Permanent bow of a wafer after elastic-plastic bending: limits and scaling

1. Result and premises

A wafer of radius R, thickness h, biaxial modulus M and yield stress σy begins to yield in equal biaxial bending at the curvature Ky = 2σy/(Mh). Bent to K > Ky and released, it keeps the curvature Kr and the bow b given by

Kr = K − (3/2)Ky + Ky³/(2K²),   b = KrR²/2.   (1)

For K ≤ Ky it returns flat. With k = K/Ky and Λ = σyR²/(Mh²), equation (1) reads

b/h = Λf(k),   f(k) = k − 3/2 + 1/(2k²) = (k − 1)²(2k + 1)/(2k²).   (2)

The bow is quadratic in k − 1 just above yield and linear in k far above it. The premises are these.

(a) The wafer is a (001) plate of a cubic crystal with h ≪ R, initially flat and free of stress, at uniform temperature. Its weight is omitted.

(b) Strains and slopes are small, normals stay straight and normal to the mid-plane, and the stress normal to the plate is zero.

(c) The material is linearly elastic until the largest of |σ₁|, |σ₂| and |σ₁ − σ₂| reaches σy, where σ₁ and σ₂ are the in-plane principal stresses (Tresca condition). It then flows without hardening or dependence on time. Under equal biaxial stress the plastic strain is the same in all in-plane directions.

(d) A uniform bending moment m per unit length raises the curvature monotonically from zero to K and is then removed. The mid-plane is taken as unstrained.

The deflection w = Kr²/2 at radius r is counted toward the concave side, and bow means w(R) − w(0). The coordinate z runs from the mid-plane toward the convex face, and ζ = 2z/h. Tension is positive. Sections 6 and 7 relax premises (d) and (b).

2. Dimensional analysis

At fixed ratios of the elastic constants, the six quantities b, K, h, R, σy and M contain two dimensions, length and stress. By the Buckingham theorem b/h is a function of three groups, which may be chosen as k, Λ and the yield strain εy = σy/M. Under load they fix

surface strain: Kh/2 = kεy,
bow in units of the thickness: KR²/(2h) = kΛ,
rim slope: θ = KR = 2k√(Λεy).

Thus k measures the overload, Λ is the bow at first yield in units of h, and εy sets the strain and slope at given k and Λ. Temperature enters through σy and the elastic constants.

3. Proof of the result

Both in-plane strains equal ε = Kz. In an elastic layer, zero normal stress requires the normal strain −2C₁₂ε/C₁₁, so the in-plane stress is σ = Mε with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

An elastic plate therefore carries m = ∫σz dz = DK, where D = Mh³/12. For equal biaxial stress the Tresca condition is |σ| = σy. The faces reach it at K = Ky, under the moment my = DKy = σyh²/6.

For k > 1 the stress is odd in ζ. It equals σykζ in the elastic core 0 ≤ ζ ≤ 1/k and σy in the yielded layer 1/k ≤ ζ ≤ 1. The reduced moment p = m/my is

p = 3∫₀¹(σ/σy)ζ dζ = 1/k² + (3/2)(1 − 1/k²) = 3/2 − 1/(2k²).   (3)

Removing this moment elastically lowers the curvature by m/D = pKy. Hence Kr/Ky = k − p = f(k). The remaining shape is w = Krr²/2, which gives (1), and KyR²/2 = Λh gives (2).

It remains to show that the unloading is elastic. It subtracts σypζ from the stress and leaves

σ/σy = fζ for 0 ≤ ζ ≤ 1/k,   σ/σy = 1 − pζ for 1/k ≤ ζ ≤ 1.   (4)

The extremes of this profile are f/k at the core boundary and −(p − 1) at the convex face. Since 0 < f < k and 1 < p < 3/2, both are smaller than 1 in magnitude. During unloading the stress in each layer moves linearly from its loaded value to the value (4), so no layer yields again.

4. Small and large overload

With δ = k − 1, the two regimes are

f = (3/2)δ² − 2δ³ + O(δ⁴) for δ ≪ 1,   (5)

f = (k − 3/2) + 1/(2k²) for k ≫ 1, the last term being the correction.   (6)

Equation (5) follows by inserting 1/(2k²) = 1/2 − δ + (3/2)δ² − 2δ³ + … into (2), where the constant and linear terms cancel. The onset is quadratic because the depth of the yielded layer, (h/2)δ/k, and the plastic strain at its surface, εyδ, are each of first order in δ. In (6) the springback pKy saturates at (3/2)Ky, and the correction is the moment deficit of the elastic core in (3).

The leading terms f₁ = (3/2)δ² and f₂ = k − 3/2 bound f from above and below, since (2) gives

f₁/f = 3k²/(2k + 1) > 1,   (f − f₂)/f = 1/[(k − 1)²(2k + 1)] > 0.

Accordingly f₁ is within a tenth of f for k < 1.07, and f₂ is within a tenth for k > 2.33. Three crossovers lie above yield.

Equal errors. The condition f₁ − f = f − f₂ reduces to 3k⁴ − 8k³ + 6k² − 2 = 0. The polynomial has the derivative 12k(k − 1)², so it has a single root above 1, at k = 1.56. This root divides the quadratic from the linear regime, and there each leading term is off by 77 % of f.

The condition f₁ − f = f − f₂ places f midway between its two bounds, as the plot of f, f₁ and f₂ against k shows at the marked overload k = 1.56. Toward yield f merges with the quadratic form f₁, whereas the linear form f₂ is negative for k < 3/2. At larger overload f₁ rises far above f, and f approaches f₂ from above.

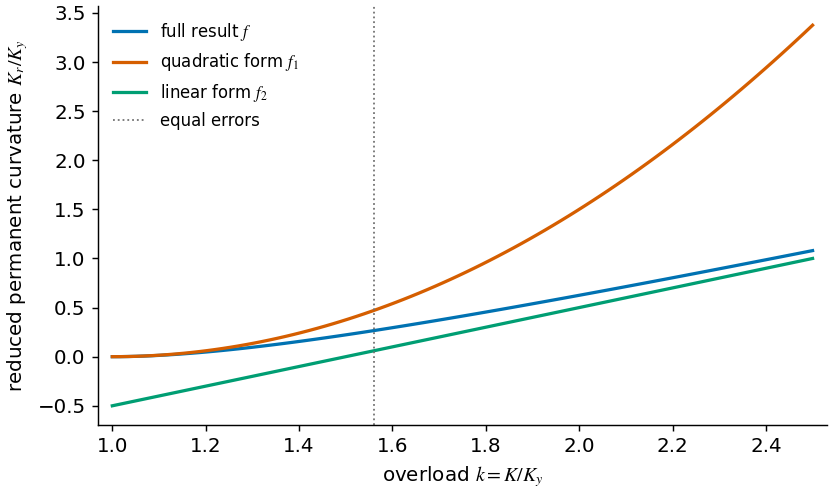

Position of the largest residual stress. The two extremes of (4) have equal magnitude when f/k = p − 1, that is (k − 1)(k² − 2k − 1) = 0, or k = 1 + √2. Below this value the largest residual stress lies at the faces, above it at the core boundary. For k → ∞ the two magnitudes tend to σy/2 and σy.

Half retention. The retained fraction f/k equals 1/2 when k³ − 3k² + 1 = 0. The root above 1 is k = 1 + 2cos(π/9) = 2.88. Beyond it the wafer keeps more curvature than it recovers.

5. Scaling at fixed overload, curvature or moment

At fixed k, equation (2) gives b ∝ σyR²/(Mh).

At fixed K, small changes of the parameters act as

d ln b = 2 d ln R + n d ln K + (n − 1)(d ln h + d ln M − d ln σy),   (7)

where the term in K covers a change of the imposed curvature and

n = d ln f/d ln k = 2(k² + k + 1)/[(k − 1)(2k + 1)].

To prove this, differentiate b = (R²/2)Ky f(K/Ky) logarithmically, using df/dk = 1 − 1/k³ and Ky ∝ σy/(Mh). Near yield n = 2/δ + 2/3 + O(δ), so the relative sensitivity diverges. For large k, n = 1 + 3/(2k) + O(1/k²), and the dependence on h, M and σy fades. Since n − 1 = 3(k + 1)/[(k − 1)(2k + 1)] is positive, a thicker wafer keeps more bow at fixed K, although it keeps less at fixed k.

At fixed moment, inverting (3) gives

f = (3 − 2p)^(−1/2) − p for 1 ≤ p < 3/2.

The binomial series gives f = (3/2)(p − 1)² + (5/2)(p − 1)³ + … near yield. At the other end f diverges as (3 − 2p)^(−1/2), so the limit moment is (3/2)my = σyh²/4.

6. Small and large Λ: stretching of the mid-plane

A flat disc cannot take the shape w = Kr²/2 without in-plane strain. Let an elastic wafer be held in that shape by transverse forces and rim moments, with no in-plane force at the rim. Its radial and hoop membrane stresses are

σr = EₘK²(R² − r²)/16,   σφ = EₘK²(R² − 3r²)/16,   (8)

with Eₘ = 8/(6S₁₁ + 2S₁₂ + S₄₄). The compliances are S₁₁ = (C₁₁ + C₁₂)/Q, S₁₂ = −C₁₂/Q and S₄₄ = 1/C₄₄, where Q = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂). The largest magnitude, s = EₘK²R²/8, is that of the hoop compression at the rim, and

s/σy = μk²,   μ = EₘΛ/(2M).   (9)

The condition μk² = 1, at which s equals σy, marks the membrane crossover.

Proof. Take x₁ and x₂ along the cube axes, and a stress function Φ with σ₁₁ = ∂₂²Φ, σ₂₂ = ∂₁²Φ and σ₁₂ = −∂₁∂₂Φ. The von Kármán compatibility condition for Gaussian curvature K² is

S₁₁(∂₁⁴Φ + ∂₂⁴Φ) + (2S₁₂ + S₄₄)∂₁²∂₂²Φ = −K².

The function Φ = A(R² − r²)² leaves the rim free of in-plane force and turns the left side into 8(6S₁₁ + 2S₁₂ + S₄₄)A. Hence A = −EₘK²/64. Then σr = (1/r)dΦ/dr and σφ = d²Φ/dr² give (8), and Ky = 2σy/(Mh) gives (9).

Shift of first yield. The bending stress at the faces is ±kσy, and |σr − σφ| does not exceed s. The Tresca limit is therefore first reached at the rim of the concave face, where the two compressions add. The overload k₁ at first yield obeys k₁ + μk₁² = 1, so

k₁ = [√(1 + 4μ) − 1]/(2μ).   (10)

Expansion gives k₁ = 1 − μ + 2μ² + … for μ ≪ 1 and k₁ = μ^(−1/2) − 1/(2μ) + … for μ ≫ 1. The leading terms cross at μ = 1. In the second regime the curvature at first yield tends to √(8σy/Eₘ)/R, which is independent of the thickness.

Correction to the permanent curvature. Let a section carry an equal biaxial force aσyh per unit length. Provided that no layer yields while force and moment are removed, their removal leaves

Kr/Ky = f + (3/2)a²   for |a| ≤ a₁ = 1 − 1/k.   (11)

The loading path is taken as ε = K(z + ah/2) with a fixed and K rising. The elastic core is then centred on ζ = −a, and both faces have yielded if |a| ≤ a₁. Integrating the stress gives the force aσyh and the moment p = (3/2)(1 − a²) − 1/(2k²), and k − p is (11). Relative to f, the correction is [3/(2k + 1)](a/a₁)². It is of second order in the force, and its scale a₁ shrinks to zero at the yield threshold.

Largest bow below the crossover. Equations (2) and (9) combine to b/h = (2M/Eₘ)(μk²)(f/k²). The derivative of f/k² is −(k − 1)(k² − 2k − 2)/k⁵, so its maximum lies at k = 1 + √3 and equals (6√3 − 9)/8. Every bow that (1) gives with μk² ≤ 1 therefore satisfies

b/h ≤ (6√3 − 9)M/(4Eₘ).   (12)

7. Small and large slope

A spherical cap of curvature K and rim radius R has the height

[1 − √(1 − θ²)]/K = (KR²/2)(1 + θ²/4 + …).

The factor multiplying KR²/2 rises from 1 at small slope to 2 at the hemisphere, θ = 1. Equation (9) can be written μk² = Eₘθ²/(8σy), so the slope correction θ²/4 equals 2σy/Eₘ at the membrane crossover. For σy ≪ Eₘ the membrane crossover is thus reached while the slope is still small.

8. Example: a 300 mm silicon wafer at 1100 °C

The wafer is bent to k = 1.5. The model has an assumed thickness of 775 µm and an assumed yield stress of 1 MPa at this temperature. The elastic constants of silicon are the compiled values C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa (Oses 2018, temperature not stated), and the model assumes that they hold at 1100 °C. The results below belong to this model.

The moduli are M = 180 GPa and Eₘ = 147 GPa. The groups are εy = 5.55 × 10⁻⁶, Λ = 0.208 and μ = 0.0848. The yield curvature is Ky = 0.0143 m⁻¹.

Under load the curvature is 0.0215 m⁻¹, the moment is 0.128 N·m per metre, and the bow is 242 µm. The elastic core is 517 µm thick.

On release f = 2/9, so Kr = 0.00318 m⁻¹ and the permanent bow is

b = 35.8 µm,

or 14.8 % of the bow under load. By (4), the convex face is left in compression and the concave face in tension, each at 0.278 MPa. The residual stress at the core boundary has the magnitude 0.148 MPa.

The setting lies just below the equal-error crossover of section 4. The quadratic form f₁ would give 60.4 µm, and the linear form f₂ would give zero. The exponent is n = 4.75, so by (7) the bow at fixed K varies locally as σy to the power −3.75. For other overloads of the same wafer, equations (2), (7) and (9) give:

k | f | n | b in µm | μk²
1.1 | 0.0132 | 20.7 | 2.13 | 0.103
1.25 | 0.0700 | 8.71 | 11.3 | 0.132
1.5 | 0.222 | 4.75 | 35.8 | 0.191
2 | 0.625 | 2.80 | 101 | 0.339
3 | 1.56 | 1.86 | 251 | 0.763

At k = 1.5 the rim slope is θ = 0.00322, and the slope correction θ²/4 is 2.6 × 10⁻⁶. The elastic membrane stress at the rim is 0.191 of σy, and (10) places first yield at k₁ = 0.927. A section given the force that (8) assigns to the wafer centre has a = μk²/2 = 0.0953, which is below a₁ = 1/3, and none of its layers yields on release. By (11) its permanent curvature exceeds that of (1) by 6.1 %.

With the other parameters held, the membrane crossover μk² = 1 is reached at k = 3.43. At k = 1.5 it is reached when the yield stress is raised to 5.24 MPa, or the thickness is lowered to 338 µm, or the diameter is raised to 687 mm. By (12), whatever the yield stress and overload, the permanent bow that (1) gives below this crossover is at most 0.427 h, or 331 µm for the assumed thickness.